# Scalar and tensor polarisabilities of hyperfine levels

## Problem

An atom with nuclear spin $I$ is in a fine-structure level with electronic angular momentum $J$. The hyperfine interaction splits this level into levels of total angular momentum $F$. A static, uniform electric field of strength $\mathcal E$ is applied.

**(a)** Show that the quadratic Stark effect of the fine-structure level is described by two constants, the scalar polarisability $\alpha_0(J)$ and the tensor polarisability $\alpha_2(J)$.

**(b)** For a tensor Stark shift that is small against the hyperfine splitting, express $\alpha_0(F)$ and $\alpha_2(F)$ through $\alpha_0(J)$ and $\alpha_2(J)$.

**(c)** Make the condition on the field quantitative.

**(d)** Check the result in special cases.

**(e)** Apply it to the ${}^3P_2$ level of ${}^{87}\mathrm{Sr}$, with $I=9/2$.

## Premises and conventions

SI units are used, and angular momenta are measured in units of $\hbar$. The total angular momentum is $\mathbf F=\mathbf J+\mathbf I$. The $z$ axis lies along the field, and the eigenvalues of $J_z$, $I_z$ and $F_z$ are $m$, $m_I$ and $M$. The Cartesian indices $i,k,l$ run over $x,y,z$ and are summed when repeated. We abbreviate

$$j=J(J+1),\qquad f=F(F+1).$$

**Premise 1 (Hamiltonian).** There is no magnetic field, and

$$H=H_0+H_{\rm hf}+V,\qquad V=-d_z\mathcal E .$$

The electronic Hamiltonian $H_0$ includes the fine structure. It is invariant under rotations and under inversion, and it does not act on the nuclear spin. The hyperfine interaction $H_{\rm hf}$ is invariant under inversion and under joint rotations of electrons and nucleus. The dipole operator $\mathbf d=-e\sum_a\mathbf r_a$, summed over the electrons with $e>0$, is a vector of odd parity and does not act on the nuclear spin.

**Premise 2 (isolated electronic level).** The states $|Jm\rangle$ of the level have energy $E_J$ and a definite parity, and no other eigenstate of $H_0$ has this energy. The matrix elements of $H_{\rm hf}$ and $V$ are small against the intervals to the other electronic levels. The effective Hamiltonian of the level is taken to second order in $H_{\rm hf}+V$.

**Premise 3 (resolved hyperfine structure).** The hyperfine levels have distinct zero-field energies $E_F$. The part of the Stark interaction that depends on orientation is small against their intervals and is treated in first order.

**Definition.** The polarisabilities of a hyperfine level are the coefficients in

$$\Delta E(F,M)=-\frac12\mathcal E^2\left[\alpha_0(F)+\alpha_2(F)\,\frac{3M^2-F(F+1)}{F(2F-1)}\right].\tag{1}$$

The factor multiplying $\alpha_2(F)$ equals 1 for $|M|=F$, so these states have the polarisability $\alpha_0(F)+\alpha_2(F)$. For $F<1$ the second term is absent and we set $\alpha_2(F)=0$. The constants $\alpha_0(J)$ and $\alpha_2(J)$ are defined in the same way for an atom without nuclear spin, with $J,m$ in place of $F,M$. That the shifts have this form is part of what has to be shown.

## (a) The Stark operator of the fine-structure level

### Step 1. The effective Hamiltonian

Let $P$ project on the $(2J+1)(2I+1)$ states $|Jm\rangle|Im_I\rangle$. Define

$$R=\sum_{n}{}'\,\frac{|n\rangle\langle n|}{E_n-E_J},$$

where the sum runs over all eigenstates of $H_0$ outside the level, the continuum included. With $U=H_{\rm hf}+V$, degenerate perturbation theory to second order gives

$$H_{\rm eff}=E_J+PUP-PURUP .$$

Parity removes three of the terms. The operators $P$, $R$ and $H_{\rm hf}$ are even, $V$ is odd, and all states of the level have the same parity. Hence

$$PVP=0,\qquad PH_{\rm hf}RVP=0,\qquad PVRH_{\rm hf}P=0 .$$

There is therefore no term linear in the field. What remains is

$$H_{\rm eff}=H_{\rm z}+W,\qquad W=-\mathcal E^2\,P\,d_zRd_z\,P,\tag{2}$$

with the zero-field part

$$H_{\rm z}=E_J+PH_{\rm hf}P-PH_{\rm hf}RH_{\rm hf}P .$$

The operator $H_{\rm z}$ commutes with $\mathbf F$. Each value $F=|J-I|,\dots,J+I$ occurs once in the coupling of $J$ and $I$. The coupled states $|FM\rangle$ are thus eigenstates of $H_{\rm z}$, with eigenvalues $E_F$ that do not depend on $M$.

The Stark operator $W$ is built from $\mathbf d$ and the eigenstates and eigenvalues of $H_0$. It acts as the identity on the nuclear spin, so it is the same operator as for an atom with $I=0$.

### Step 2. Separation into ranks 0 and 2

Introduce the polarisability operator

$$\hat\alpha_{ik}=P\,(d_iRd_k+d_kRd_i)\,P,\qquad W=-\tfrac12\mathcal E^2\,\hat\alpha_{zz}.$$

Both $P$ and $R$ commute with $\mathbf J$, and $\mathbf d$ is a vector. Hence $\hat\alpha_{ik}$ transforms under rotations like a product of two vectors. Such a tensor splits into its trace (rank 0), its antisymmetric part (rank 1) and its symmetric traceless part (rank 2). Since $\hat\alpha_{ik}$ is symmetric, its rank-1 part vanishes.

We now use the Wigner–Eckart theorem. Within one multiplet of angular momentum $J$, the matrix elements of an irreducible tensor operator are Clebsch–Gordan coefficients times one reduced matrix element. Two consequences are needed:

- A scalar is a multiple of the identity within the multiplet.
- A rank-2 tensor is a multiple of any other rank-2 tensor that does not vanish in the multiplet. For $J<1$ all rank-2 tensors vanish there, because $J$, $2$ and $J$ violate the triangle rule.

As the reference tensor we take

$$Q_{ik}(\mathbf J)=\tfrac32\,(J_iJ_k+J_kJ_i)-\delta_{ik}\,\mathbf J^2 .\tag{3}$$

It is symmetric, and its trace is $3\mathbf J^2-3\mathbf J^2=0$. Its $zz$ component is $3J_z^2-\mathbf J^2$, which has the value $J(2J-1)$ in the state $m=J$. It is therefore nonzero for $J\ge1$, and we may write

$$\hat\alpha_{ik}=\alpha_0(J)\,\delta_{ik}+\alpha_2(J)\,\frac{Q_{ik}(\mathbf J)}{J(2J-1)} .$$

The $zz$ component gives the Stark operator:

$$W=-\frac12\mathcal E^2\left[\alpha_0(J)+\alpha_2(J)\,\hat t\,\right],\qquad \hat t=\frac{3J_z^2-\mathbf J^2}{J(2J-1)} .\tag{4}$$

The eigenvalues of $\hat t$ are

$$t_m=\frac{3m^2-j}{J(2J-1)},$$

so Eq. (4) has the form of the definition, and its two constants are the polarisabilities of the level $J$.

To connect them with the dipole matrix elements, take the diagonal element of $\hat\alpha_{zz}$:

$$\alpha(m)=2\sum_n{}'\,\frac{|\langle n|d_z|Jm\rangle|^2}{E_n-E_J}=\alpha_0(J)+\alpha_2(J)\,t_m .$$

The identity $\sum_m m^2=(2J+1)j/3$ gives $\sum_m t_m=0$, and $t_J=1$. Thus $\alpha_0(J)$ is the mean of $\alpha(m)$ over $m$, and $\alpha_2(J)$ is the amount by which $\alpha(m=J)$ exceeds this mean.

For $J<1$ the tensor term is absent and every hyperfine state shifts by $-\tfrac12\alpha_0(J)\mathcal E^2$. From here on we take $J\ge1$.

## (b) The polarisabilities of a hyperfine level

### Step 3. First-order shifts in the coupled basis

By Premise 3, the shifts of the level $F$ are the eigenvalues of $W$ restricted to its $2F+1$ states. The operator $W$ commutes with $J_z$ and $I_z$, and hence with $F_z$. Within one level $F$ each value of $M$ occurs once, so the restricted operator is already diagonal:

$$\Delta E(F,M)=-\frac12\mathcal E^2\left[\alpha_0(J)+\alpha_2(J)\,\frac{\langle FM|Q_{zz}(\mathbf J)|FM\rangle}{J(2J-1)}\right].\tag{5}$$

It remains to find the expectation value of the electronic tensor $Q_{zz}(\mathbf J)$ in a coupled state.

### Step 4. Projection on the level $F$

The nuclear spin commutes with $\mathbf J$. Therefore

$$[F_i,J_k]=[J_i,J_k]=\mathrm i\,\epsilon_{ikl}J_l ,\tag{6}$$

where $\mathrm i$ is the imaginary unit. This says that $\mathbf J$ is a vector under the rotations generated by $\mathbf F$. It follows that $Q_{ik}(\mathbf J)$ is a rank-2 tensor under these rotations, and the Wigner–Eckart theorem applies a second time, now within the multiplet $F$.

For $F<1$ the expectation value in Eq. (5) vanishes by the triangle rule. For $F\ge1$, with $P_F$ the projector on the multiplet,

$$P_F\,Q_{ik}(\mathbf J)\,P_F=c_F\,Q_{ik}(\mathbf F)\,P_F .\tag{7}$$

Here $Q_{ik}(\mathbf F)$ is Eq. (3) with $\mathbf F$ in place of $\mathbf J$. The number $c_F$ is the same for all components and all $M$.

To determine $c_F$, multiply Eq. (7) from the right by $Q_{ik}(\mathbf F)$ and sum over $i$ and $k$. The tensor $Q_{ik}(\mathbf F)$ commutes with $P_F$, because the components of $\mathbf F$ do not change $F$. We obtain

$$P_F\,S\,P_F=c_F\,S_0\,P_F,\tag{8}$$

with the two scalars

$$S=Q_{ik}(\mathbf J)\,Q_{ik}(\mathbf F),\qquad S_0=Q_{ik}(\mathbf F)\,Q_{ik}(\mathbf F).$$

### Step 5. The scalar product of $\mathbf J$ and $\mathbf F$

Let $K=J_iF_i$. By Eq. (6), equal components of $\mathbf J$ and $\mathbf F$ commute, so $K$ also equals $F_iJ_i$. Squaring $\mathbf I=\mathbf F-\mathbf J$ then gives

$$K=\tfrac12\,\bigl(\mathbf F^2+\mathbf J^2-\mathbf I^2\bigr) .$$

Each operator on the right commutes with every component of $\mathbf F$, and so does $K$. In the level $F$ its eigenvalue is $X/2$, where

$$X=F(F+1)+J(J+1)-I(I+1).\tag{9}$$

### Step 6. The two contractions

Different components of $\mathbf J$ and $\mathbf F$ do not commute, so the order of the factors has to be kept.

Because $Q_{ik}(\mathbf J)$ is traceless, the term $\delta_{ik}\mathbf F^2$ in $Q_{ik}(\mathbf F)$ contributes nothing to $S$. Because it is symmetric, the terms $F_iF_k$ and $F_kF_i$ contribute equally. Hence

$$S=3\,Q_{ik}(\mathbf J)\,F_iF_k=\tfrac92\,\bigl(J_kJ_iF_iF_k+J_iJ_kF_iF_k\bigr)-3\,\mathbf J^2\mathbf F^2 .$$

In the first product the two inner factors form $K$, which commutes with $F_k$:

$$J_kJ_iF_iF_k=J_kKF_k=J_kF_kK=K^2 .$$

In the second product we exchange the two electronic factors, using $J_iJ_k=J_kJ_i+\mathrm i\,\epsilon_{ikl}J_l$:

$$J_iJ_kF_iF_k=K^2+\mathrm i\,J_l\,\epsilon_{ikl}F_iF_k .$$

The commutation relations of $\mathbf F$ give

$$\epsilon_{ikl}F_iF_k=\tfrac12\,\epsilon_{ikl}\,[F_i,F_k]=\mathrm i\,F_l ,$$

so that

$$J_iJ_kF_iF_k=K^2+\mathrm i^2J_lF_l=K^2-K .$$

Adding the two products yields the operator identity

$$S=9\left(K^2-\frac{K}{2}\right)-3\,\mathbf J^2\mathbf F^2 .\tag{10}$$

In the level $F$ we replace $K$ by $X/2$, $\mathbf J^2$ by $j$ and $\mathbf F^2$ by $f$. The eigenvalue of $S$ is

$$\tfrac94X^2-\tfrac94X-3fj=\tfrac34\,\bigl[3X(X-1)-4fj\bigr].\tag{11}$$

The derivation of Eq. (10) used the angular-momentum commutators of $\mathbf J$ and of $\mathbf F$, and the fact that $K$ commutes with $\mathbf F$. These remain true when $\mathbf J$ is replaced by $\mathbf F$, which turns $K$ into $\mathbf F^2$. The eigenvalue of $S_0$ is therefore

$$9f^2-\tfrac92f-3f^2=\tfrac32\,f\,(4f-3)=\tfrac32\,F(F+1)(2F-1)(2F+3).\tag{12}$$

The last form uses $4F^2+4F-3=(2F-1)(2F+3)$. This eigenvalue is nonzero for $F\ge1$, so Eq. (8) can be solved by dividing Eq. (11) by Eq. (12):

$$c_F=\frac{3X(X-1)-4fj}{F(2F-1)(2F+2)(2F+3)} .\tag{13}$$

### Step 7. Result

The $zz$ component of Eq. (7) gives

$$\langle FM|Q_{zz}(\mathbf J)|FM\rangle=c_F\,(3M^2-f).$$

Inserted in Eq. (5), this is

$$\Delta E(F,M)=-\frac12\mathcal E^2\left[\alpha_0(J)+\alpha_2(J)\,\frac{c_F\,(3M^2-f)}{J(2J-1)}\right].$$

The shift has the form of Eq. (1). Comparing the constant terms and the coefficients of $3M^2-f$, we find

$$\alpha_0(F)=\alpha_0(J),\qquad \frac{\alpha_2(F)}{F(2F-1)}=\frac{c_F\,\alpha_2(J)}{J(2J-1)} .$$

The factor $F(2F-1)$ cancels against the same factor in Eq. (13). Under Premises 1 to 3, and for $J\ge1$, the result is

$$\boxed{\begin{aligned}\alpha_0(F)&=\alpha_0(J),\\[4pt] \alpha_2(F)&=\alpha_2(J)\,\frac{3X(X-1)-4F(F+1)J(J+1)}{(2F+3)(2F+2)\,J(2J-1)},\end{aligned}}\tag{14}$$

with $X=F(F+1)+J(J+1)-I(I+1)$.

We write $N_F$ for the numerator of the fraction, $D_F$ for its denominator, and $r_F=N_F/D_F$ for the ratio $\alpha_2(F)/\alpha_2(J)$. This ratio is fixed by the three quantum numbers $I$, $J$ and $F$. It contains neither dipole matrix elements nor hyperfine constants.

## (c) The condition on the field

Write Eq. (4) as

$$W=w_0+w_2\,\hat t,\qquad w_0=-\tfrac12\alpha_0(J)\mathcal E^2,\qquad w_2=-\tfrac12\alpha_2(J)\mathcal E^2 .$$

In this notation the result reads

$$\Delta E(F,M)=w_0+w_2\,r_F\,\frac{3M^2-f}{F(2F-1)} .\tag{15}$$

The term $w_0$ is a multiple of the identity in the whole level $J$. It moves all hyperfine states together and mixes none of them, so its size relative to the hyperfine intervals is unrestricted.

The operator $\hat t$ does connect states of different $F$ and equal $M$. The next term of the perturbation series in $w_2$ is

$$\delta E=w_2^2\sum_{F'\ne F}\frac{|\langle F'M|\hat t|FM\rangle|^2}{E_F-E_{F'}} .$$

Let $\Delta_F$ be the smallest of the intervals $|E_F-E_{F'}|$, and let $\tau$ be the largest of the values $|t_m|$. By completeness, the sum of the squared matrix elements over all $F'$ equals $\langle FM|\hat t^{\,2}|FM\rangle$, which is at most $\tau^2$. Therefore

$$|\delta E|\le\frac{w_2^2\,\tau^2}{\Delta_F}=\eta\,|w_2|\,\tau,\qquad \eta=\frac{|\alpha_2(J)|\,\mathcal E^2\,\tau}{2\Delta_F} .\tag{16}$$

The term $\delta E$ is of fourth order in the field, and it is at most the fraction $\eta$ of the tensor energy scale $|w_2|\tau$. The first-order amplitude with which another level $F'$ is mixed into $|FM\rangle$ is likewise at most $\eta$ in magnitude. The quantitative form of Premise 3 is thus $\eta\ll1$.

## (d) Checks and consequences

**Largest $F$.** For $F=I+J$ the state $M=F$ is the product state with $m=J$ and $m_I=I$. In it $\hat t$ has the value 1, so $r_F$ must be 1. Putting $I=F-J$ in Eq. (9) gives $X=2J(F+1)$, and then

$$N_F=2J(F+1)\,\bigl[6J(F+1)-3-2F(J+1)\bigr]=2J(F+1)(2J-1)(2F+3).$$

This equals $D_F$, as required. The case $I=0$, $F=J$ is included: without nuclear spin, Eq. (14) returns $\alpha_2(J)$.

**Levels with $F<1$.** The value $F=0$ requires $I=J$. Then $X=0$ and $f=0$, so $N_F=0$. The value $F=1/2$ requires $I=J-1/2$ or $I=J+1/2$, which give $X=J+1$ and $X=-J$ respectively. In both cases $3X(X-1)=3j$ and $4fj=3j$, so again $N_F=0$. Equation (14), derived for $F\ge1$, therefore also gives the vanishing tensor polarisability of these levels.

**Pattern of a level.** The shift depends on $M$ through $M^2$, so the states $M$ and $-M$ stay degenerate. Since $\sum_M(3M^2-f)=0$, the centre of gravity of every hyperfine level moves by the same amount $w_0$.

**Sum rule.** Let $I\ge J$ and $|M|\le I-J$. The states with this $M$ are spanned by the product states with $m=-J,\dots,J$, and equally by the coupled states of all $F$. The trace of $\hat t$ is the same in both bases, so

$$\sum_F\langle FM|\hat t|FM\rangle=\sum_m t_m=0 .\tag{17}$$

At such an $M$ the tensor shifts of the hyperfine levels add up to zero.

## (e) The ${}^3P_2$ level of ${}^{87}\mathrm{Sr}$

### Angular factors

With $J=2$ and $I=9/2$, the hyperfine levels have $F=5/2,\dots,13/2$. Here $j=6$ and $J(2J-1)=6$, so that

$$X=f-\tfrac{75}{4},\qquad N_F=3X(X-1)-24f,\qquad D_F=6\,(2F+3)(2F+2).$$

| $F$ | $X$ | $N_F$ | $D_F$ | $r_F$ | $r_F$ as a decimal |
|---|---|---|---|---|---|
| $5/2$ | -10 | 120 | 336 | $5/14$ | 0.3571 |
| $7/2$ | -3 | -342 | 540 | $-19/30$ | -0.6333 |
| $9/2$ | 6 | -504 | 792 | $-7/11$ | -0.6364 |
| $11/2$ | 17 | -42 | 1092 | $-1/26$ | -0.0385 |
| $13/2$ | 30 | 1440 | 1440 | $1$ | 1.0000 |

The levels $F=7/2$, $9/2$ and $11/2$ have a tensor polarisability of the sign opposite to $\alpha_2(J)$. Their sublevels are ordered in $|M|$ oppositely to those of $F=5/2$ and $13/2$.

The entry for $F=11/2$ can be verified directly. For $J=2$ we have $t_m=(m^2-2)/2$, which is $1$, $-1/2$ and $-1$ for $|m|=2$, $1$ and $0$. In the notation $|m,m_I\rangle$, lowering the state $|2,\tfrac92\rangle$ gives the state with $F=13/2$ and $M=11/2$:

$$\sqrt{\tfrac4{13}}\;|1,\tfrac92\rangle+\sqrt{\tfrac9{13}}\;|2,\tfrac72\rangle .$$

The state with $F=M=11/2$ is orthogonal to it, so it has weight $9/13$ for $m=1$ and weight $4/13$ for $m=2$. Its expectation value of $\hat t$ is

$$\tfrac9{13}\left(-\tfrac12\right)+\tfrac4{13}=-\tfrac1{26},$$

in agreement with the table.

### Shifts in a model of the level

To obtain energies we take a model with these quantum numbers and three assumed parameters. In the atomic unit of polarisability, $1\ \text{a.u.}=4\pi\varepsilon_0a_0^3$ with $a_0$ the Bohr radius, we assume $\alpha_0(J)=$ 500 a.u. and $\alpha_2(J)=$ −50 a.u. For the zero-field structure we assume $H_{\rm z}=E_J+A\,\mathbf I\cdot\mathbf J$ with $A/h=$ −200 MHz. The energies below are those of this model.

At $\mathcal E=$ 10 kV/cm the two Stark energies are $w_0/h=$ −6.22 MHz and $w_2/h=$ 622.1 kHz.

The zero-field energies are

$$E_F=E_J+\tfrac12A\,[\,f-j-I(I+1)\,],$$

so $E_F-E_{F-1}=AF$. The smallest interval lies between $F=5/2$ and $F=7/2$ and corresponds to 700 MHz. With this interval and $\tau=1$, Eq. (16) gives $\eta=$ 8.89 × 10⁻⁴, so Premise 3 is met for all five levels. The bound on $|\delta E|/h$ is 0.55 kHz.

As a test of Eq. (15), we also diagonalise $A\,\mathbf I\cdot\mathbf J+w_2\hat t$ among the five product states with $M=1/2$, labelled by $m$. In this basis $\hat t$ is diagonal. From $\mathbf I\cdot\mathbf J=I_zJ_z+\tfrac12(J_+I_-+J_-I_+)$ and $m_I=\tfrac12-m$, the elements of the symmetric matrix $\mathbf I\cdot\mathbf J$ are

$$\langle m|\mathbf I\cdot\mathbf J|m\rangle=m\left(\tfrac12-m\right),\qquad \langle m+1|\mathbf I\cdot\mathbf J|m\rangle=\tfrac12\sqrt{[6-m(m+1)]\,(25-m^2)} .$$

Subtracting the zero-field eigenvalues gives the last column of the following table. The last three columns list the tensor shift $(\Delta E-w_0)/h$ in kHz.

| $F$ | $\alpha_2(F)$ in a.u. | $\lvert M\rvert=F$, Eq. (15) | $\lvert M\rvert=1/2$, Eq. (15) | $\lvert M\rvert=1/2$, diagonalisation |
|---|---|---|---|---|
| $5/2$ | -17.86 | 222.17 | -177.74 | -177.59 |
| $7/2$ | 31.67 | -393.98 | 281.42 | 281.49 |
| $9/2$ | 31.82 | -395.87 | 263.91 | 263.83 |
| $11/2$ | 1.92 | -23.93 | 15.23 | 15.13 |
| $13/2$ | -50.00 | 622.08 | -382.82 | -382.86 |

The shifts at $|M|=1/2$ add up to zero within rounding, as Eq. (17) requires. The largest difference between Eq. (15) and the diagonalisation is 0.15 kHz, which lies below the bound from Eq. (16).

Up to what field does Eq. (15) hold? The plot shows the tensor shift at $|M|=1/2$, in units of $w_2$, for the highest level $F=5/2$ and the lowest level $F=13/2$, with $\alpha_2(J)=$ −50 a.u. and $A/h=$ −200 MHz held fixed. The diagonalisation follows the constant values of Eq. (15) while $\eta\ll1$, but as the field approaches 335 kV/cm, where $\eta=1$, mixing with the other hyperfine levels pushes $F=5/2$ upwards and $F=13/2$ downwards.

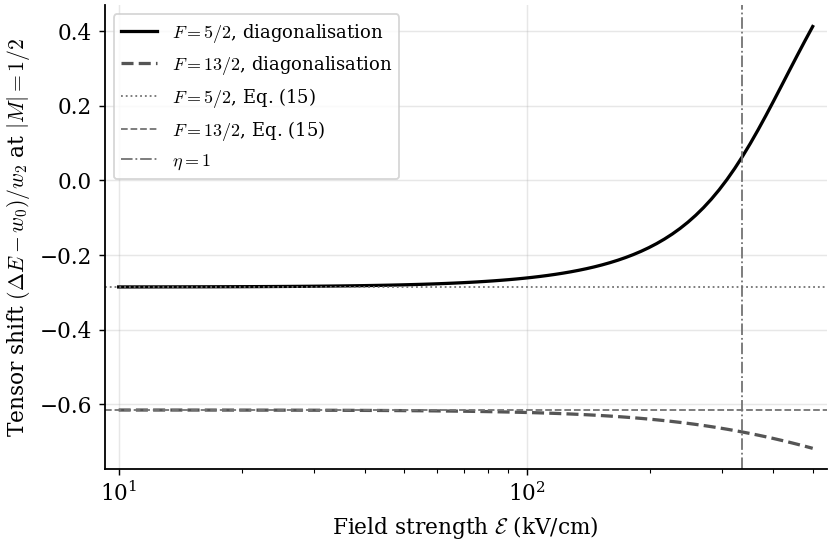

The total shift of a sublevel is its tensor shift plus the common scalar shift. For $F=9/2$ the model gives $\Delta E/h=$ -6.617 MHz at $|M|=9/2$ and $\Delta E/h=$ -5.957 MHz at $|M|=1/2$.